# Limiting stress in a passivation cap after complete ratcheting transfer

## Result

An SiN cap of thickness $h$ covers an aluminium guard ring of width $W$ and is anchored at $x=0$ and $x=W$. Moulding compound applies a uniform shear traction $\tau_0>0$ to the top of the cap, in the $+x$ direction. Once ratcheting has removed all shear support from the metal, and the anchors have no net relative displacement, the added membrane stress is

$$\sigma(x)=\frac{\tau_0}{h}\left(\frac W2-x\right),\qquad \sigma(0)=+\sigma_\infty,\quad \sigma(W)=-\sigma_\infty,\qquad \sigma_\infty=\frac{\tau_0W}{2h}.$$

Tension is positive. The limit contains neither the stiffness of the cap nor any property of the metal; these set how closely the limit is approached.

## Premises and symbols

- The ring is long, so the cap deforms in plane strain, with modulus $E'=E/(1-\nu^2)$. The cap is a linear elastic membrane without bending.
- $\sigma$ is the thickness-averaged stress added by $\tau_0$. A uniform prestress is superposed on it.
- $u(x)$ is the added displacement of the cap relative to the substrate. Unless stated otherwise, $u(0)=u(W)=0$.
- The metal, of thickness $H$, shears uniformly through its thickness. It exerts the traction $-\tau_m$ on the cap.
- The metal's shear strain $u/H$ is the sum of an elastic part $\tau_m/G$ and a ratcheting part that grows by $\tau_m/M$ per cycle. The ratcheting modulus $M$ is a constant with the unit of stress.
- $\tau_0$ is applied at $N=0$ and held. The cycle number $N$ is treated as continuous.

## Dimensional analysis

The end stress $\sigma(0)$ depends on $\tau_0,W,h,H,E',G,M$ and $N$. With stress and length as independent dimensions, these nine quantities form seven dimensionless groups. The membrane equation reduces them to three:

$$S=\frac{\sigma(0)}{\sigma_\infty},\qquad \beta=\frac W\lambda,\qquad g=\frac{GN}{M},\qquad \lambda=\sqrt{\frac{E'hH}{G}}.$$

Here $\lambda$ is the elastic shear-lag length, and $g$ is the ratcheting strain accumulated at constant $\tau_m$, divided by the elastic strain. The relation between the groups is

$$S(\beta,g)=1-\sum_{n=1,3,5,\dots}\frac{8\beta^2}{n^2\pi^2(\beta^2+n^2\pi^2)}\exp\!\left(-\frac{n^2\pi^2\,g}{\beta^2+n^2\pi^2}\right).$$

Every term of the sum is positive and decreases with $g$. Hence $S$ rises with the cycle number and stays below 1 at finite $N$.

## Small and large regimes

| Regime | $S$ with leading correction |
|---|---|
| $\beta\to0$, fixed $g$ | $1-\beta^2e^{-g}/12$ |
| $\beta\to\infty$, fixed $g$ | $(2/\beta)\,F(g)$ |
| $g\to0$, fixed $\beta$ | $\frac2\beta\tanh\frac\beta2+g\left[\frac1\beta\tanh\frac\beta2-\frac12\mathrm{sech}^2\frac\beta2\right]$ |
| $g\to\infty$, fixed $\beta$ | $1-\frac{8\beta^2}{\pi^2(\beta^2+\pi^2)}\exp\left(-\frac{\pi^2g}{\beta^2+\pi^2}\right)$ |

The wide-pad function, with modified Bessel functions $I_0$ and $I_1$, is

$$F(g)=e^{-g/2}\left[(1+g)I_0\!\left(\tfrac g2\right)+g\,I_1\!\left(\tfrac g2\right)\right].$$

Its own limits are $F\simeq1+g/2$ for small $g$ and $F\simeq2\sqrt{g/\pi}\,[1+1/(4g)]$ for large $g$. To first order in $g$, the finite width corrects the wide-pad form to

$$S\simeq\frac2\beta\left(1-2e^{-\beta}\right)+g\left[\frac1\beta-2e^{-\beta}\left(1+\frac1\beta\right)\right].$$

A wide pad thus passes through three stages:

| Stage | Leading end stress | Scaling |
|---|---|---|
| Elastic support | $\tau_0\sqrt{E'H/(Gh)}$ | $W^0h^{-1/2}N^0$ |
| Spreading transfer | $2\tau_0\sqrt{E'HN/(\pi Mh)}$ | $W^0h^{-1/2}N^{1/2}$ |
| Complete transfer | $\tau_0W/(2h)$ | $W^1h^{-1}N^0$ |

### Each parameter in turn

**Traction $\tau_0$.** The response is linear at all magnitudes within the premises, so $\tau_0$ has no crossover.

**Width $W$.** A narrow pad has $\sigma(0)\simeq\sigma_\infty(1-\beta^2e^{-g}/12)$. A wide pad has the plateau $(\tau_0\lambda/h)F(g)$, which is independent of $W$.

**Cap thickness $h$.** Since $\beta^2\propto1/h$, a thick cap follows $1/h$ with relative correction $-GW^2e^{-g}/(12E'hH)$. A thin cap follows the plateau, which varies as $h^{-1/2}$.

**Cap modulus $E'$ and metal thickness $H$.** They enter through the product $E'H$. A large product gives $\sigma_\infty$ with the same correction as a thick cap. A small product gives the plateau, proportional to $\sqrt{E'H}$.

**Cycles $N$ and ratcheting modulus $M$.** They enter through $N/M$. The last two rows of the regime table give the small and large limits of this ratio.

**Metal shear modulus $G$.** At fixed $N/M$, $G\to0$ sends $\beta$ and $g$ to zero together, and $S\simeq1-\beta^2/12$. For $G\to\infty$ the ratio $\theta=g/\beta^2=E'hHN/(MW^2)$ stays fixed. With $q_n=n^2\pi^2$, odd $n$ and $\theta>0$,

$$S\simeq1-\sum_n\frac8{q_n}e^{-\theta q_n}+\frac8{\beta^2}\sum_n(1-\theta q_n)e^{-\theta q_n}.$$

### Crossovers

A crossover is defined here as the intersection of two leading forms.

- Before ratcheting, $2/\beta=1$ gives $W=2\lambda$, or $h=GW^2/(4E'H)$.
- In a wide pad, elastic support gives way to spreading transfer at $g=\pi/4$, so $N_a=\pi M/(4G)$.
- Spreading transfer meets the limit at $g=\pi\beta^2/16$, so $N_b=\pi MW^2/(16E'hH)$.
- At a fixed $N$ in the spreading stage, the last condition becomes a crossover width $W_\times=4\sqrt{E'hHN/(\pi M)}$ or a crossover thickness $h_\times=\pi MW^2/(16E'HN)$.

The order $N_a<N_b$ requires $\beta>2$. A narrower pad has no spreading stage.

## Motion and compliance of the anchors

Let $\Delta=u(W)-u(0)$ be a net end displacement, positive when it stretches the cap. After complete transfer,

$$\sigma(0)=\frac{\tau_0W}{2h}+\frac{E'\Delta}{W},\qquad \sigma(W)=-\frac{\tau_0W}{2h}+\frac{E'\Delta}{W}.$$

For fixed $\Delta>0$, stretching dominates at small $W$ and the shear load at large $W$. The two parts are equal at $W_\Delta=\sqrt{2hE'\Delta/\tau_0}$, where $\sigma(0)$ has its minimum with respect to $W$.

If the anchors yield elastically, let $s_L$ and $s_R$ be their displacements per unit membrane force per unit ring length, and let $c_{L,R}=s_{L,R}E'h/W$. Then

$$\frac{\sigma(0)}{\sigma_\infty}=\frac{1+2c_R}{1+c_L+c_R}.$$

Equal compliances leave the limit unchanged. For $c_L=0$ the ratio is $1+c_R$ at small $c_R$ and $2-1/c_R$ at large $c_R$. For $c_R=0$ it is $1-c_L$ at small $c_L$ and $1/c_L$ at large $c_L$. In both cases the value midway between the two limits lies at a compliance of 1.

## Numbers for the guard ring

The ring has $W=$ 40 µm and $H=$ 1.5 µm, and the cap has $h=$ 1 µm. The assumed model parameters are $\tau_0=$ 10 MPa, $E'=$ 250 GPa and $M=$ 200 GPa.

For aluminium at room temperature, the compiled constants are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa (listed by D. N. Blaschke). The model takes randomly oriented grains under equal strain, which gives the Voigt average

$$G=\frac{C_{11}-C_{12}+3C_{44}}5.$$

Its value is 26.3 GPa. It follows that $\lambda=$ 3.78 µm and $\beta=$ 10.6. The model's end stress rises from 37.8 MPa before ratcheting to $\sigma_\infty=$ 200 MPa, a factor of 5.29.

| Cycles $N$ | $g$ | $S$ | $\sigma(0)$ in MPa | Wide-pad form $(2/\beta)F$ |
|---|---|---|---|---|
| 10 | 1.31 | 0.296 | 59.2 | 0.296 |
| 100 | 13.1 | 0.743 | 149 | 0.787 |
| 1000 | 131 | 1.00 | 200 | 2.45 |

The crossovers are $N_a=$ 5.98 and $N_b=$ 168 cycles. In the last row $N$ exceeds $N_b$, and the wide-pad form overshoots the limit. At 100 cycles the crossover width $W_\times$ is 30.9 µm.

The missing fraction $1-S$ falls to a small value $\epsilon$ at

$$N_\epsilon=\frac MG\left(1+\frac{\beta^2}{\pi^2}\right)\ln\frac{8\beta^2}{\pi^2(\beta^2+\pi^2)\,\epsilon},$$

which follows from the last row of the regime table. For $\epsilon=$ 0.01 this is 406 cycles.

After complete transfer the cap's midpoint has moved by $\tau_0W^2/(8E'h)=$ 8 nm, and the metal beneath it has a shear strain of 0.533 %. A net end stretch of $\tau_0W^2/(2hE')=$ 32 nm would double the limiting tension.

Suppose that the cap cracks at its tension-side anchor when the added stress there reaches $\sigma_a$, assumed to be 300 MPa. Since $S<1$ at finite $N$, cracking is excluded at every cycle number if

$$W\le\frac{2h\sigma_a}{\tau_0}.$$

This width is 60 µm. Before ratcheting, the end stress of a pad of any width stays below $\tau_0\lambda/h=$ 37.8 MPa, which is less than $\sigma_a$. In this model the width restriction therefore arises from ratcheting.

Up to what width does the end stress follow the limit $\sigma_\infty=\tau_0W/(2h)$ after a given number of cycles? The plot shows $\sigma(0)$ against $W$ at four cycle numbers, with $h=$ 1 µm, $H=$ 1.5 µm, $\tau_0=$ 10 MPa, and the values of $E'$, $G$ and $M$ used above. Each curve starts along the limiting line and bends below it as the pad widens, and more cycles move this departure to larger widths.

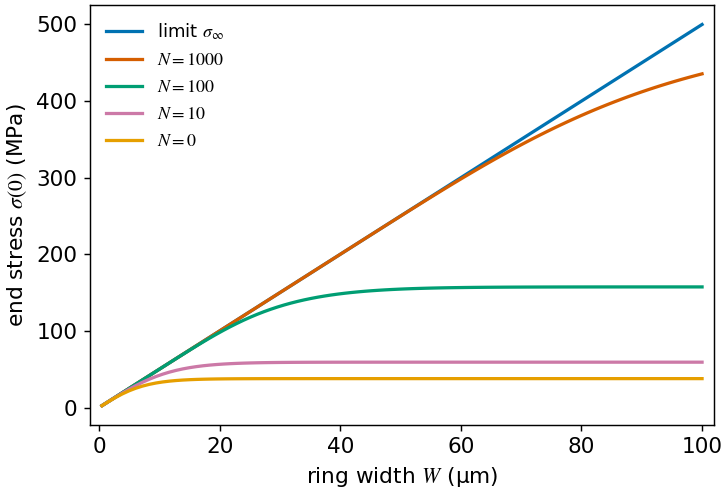

## Proofs

### The limiting stress

Balance of forces on a cap element of length $dx$ gives

$$h\frac{d\sigma}{dx}+\tau_0-\tau_m=0.$$

With $\tau_m=0$, integration yields $\sigma(x)=\sigma(0)-\tau_0x/h$. Hooke's law $\sigma=E'\,du/dx$ then gives

$$\Delta=\frac1{E'}\int_0^W\sigma\,dx=\frac W{E'}\left[\sigma(0)-\frac{\tau_0W}{2h}\right].$$

Setting $\Delta=0$ proves the result. Keeping $\Delta$ proves the formulas for moving anchors. Their derivative with respect to $W$ vanishes when $\tau_0/(2h)=E'\Delta/W^2$, which is $W=W_\Delta$. For $\Delta>0$ the second derivative $2E'\Delta/W^3$ is positive, so this is a minimum.

For elastic anchors, the cap pulls the left one by $u(0)=s_Lh\sigma(0)$ and pushes the right one by

$$u(W)=-s_Rh\sigma(W)=s_R[\tau_0W-h\sigma(0)].$$

Inserting the difference as $\Delta$ and solving for $\sigma(0)$ gives the stated ratio.

### The approach to the limit

Let $\kappa=G/H$. Differentiating the metal's strain law with respect to $g$, and writing the force balance in terms of $u$, gives

$$\kappa\frac{\partial u}{\partial g}=\frac{\partial\tau_m}{\partial g}+\tau_m,\qquad \tau_m=\tau_0+E'h\frac{\partial^2u}{\partial x^2}.$$

Expand $u=\sum a_n\sin(n\pi x/W)$. The uniform load has sine coefficients $p_n=4\tau_0/(n\pi)$ for odd $n$ and zero for even $n$. With $K_n=E'hn^2\pi^2/W^2$, each odd mode obeys

$$(K_n+\kappa)\frac{da_n}{dg}=p_n-K_na_n,\qquad a_n(0)=\frac{p_n}{K_n+\kappa}.$$

The initial value is the elastic response, $\tau_m=\kappa u$. The solution is

$$a_n=\frac{p_n}{K_n}\left[1-\frac{\kappa}{K_n+\kappa}\exp\!\left(-\frac{K_ng}{K_n+\kappa}\right)\right].$$

Now $K_n/\kappa=n^2\pi^2/\beta^2$ and $\sigma(0)=E'\sum a_nn\pi/W$. Division by $\sigma_\infty$ gives each bracket the weight $8/(n^2\pi^2)$. These weights sum to 1 over odd $n$, which proves the series for $S$. The odd modes are symmetric about $x=W/2$, so $\sigma(W)=-\sigma(0)$ at every $g$.

### The limits of the series

**Small $\beta$.** At fixed $g$, each missing term tends to $8\beta^2e^{-g}/(n^4\pi^4)$. The sum of $n^{-4}$ over odd $n$ is $\pi^4/96$, which gives the coefficient $1/12$.

**Small $g$.** At $g=0$ the equation $E'hu''-\kappa u+\tau_0=0$ with fixed ends has the solution

$$u=\frac{\tau_0}{\kappa}\left[1-\frac{\cosh((x-W/2)/\lambda)}{\cosh(W/(2\lambda))}\right].$$

Its end slope gives $S_0=(2/\beta)\tanh(\beta/2)$, which equals $\sum8/(\beta^2+n^2\pi^2)$. The initial slope of $S$ is $\sum8\beta^2/(\beta^2+n^2\pi^2)^2=-(\beta/2)\,dS_0/d\beta$, which is the bracket in the regime table. Inserting $\tanh(\beta/2)\simeq1-2e^{-\beta}$ and $\mathrm{sech}^2(\beta/2)\simeq4e^{-\beta}$ gives the finite-width correction.

**Large $g$.** The decay rate $n^2\pi^2/(\beta^2+n^2\pi^2)$ increases with $n$. The mode $n=1$ therefore decays most slowly and supplies the leading correction.

**Large $\beta$.** Put $y=n\pi/\beta$, whose spacing over odd $n$ is $2\pi/\beta$. The sum for $\partial S/\partial g$ becomes an integral, and $y=\tan\varphi$ turns it into

$$\frac{\partial S}{\partial g}\to\frac4{\pi\beta}\int_0^{\pi/2}\cos^2\varphi\,e^{-g\sin^2\varphi}\,d\varphi=\frac{e^{-g/2}}\beta\left[I_0\!\left(\tfrac g2\right)+I_1\!\left(\tfrac g2\right)\right].$$

The stated $F$ has $F(0)=1$ and $dF/dg=\frac12e^{-g/2}[I_0(g/2)+I_1(g/2)]$, so $S\to(2/\beta)F$. For large $g$, $I_0(g/2)\simeq e^{g/2}(\pi g)^{-1/2}[1+1/(4g)]$ and $I_1(g/2)\simeq e^{g/2}(\pi g)^{-1/2}[1-3/(4g)]$. Their combination in $F$ is $(2g+1/2)/\sqrt{\pi g}$ to this order, which is the stated expansion.

**Large $G$.** With $g=\theta\beta^2$, a missing term is

$$\frac8{q_n}\,\frac1{1+q_n/\beta^2}\exp\!\left(-\frac{\theta q_n}{1+q_n/\beta^2}\right)\simeq\frac8{q_n}e^{-\theta q_n}\left[1-\frac{q_n}{\beta^2}+\frac{\theta q_n^2}{\beta^2}\right].$$

Subtracting the sum of these terms from 1 gives the stated form.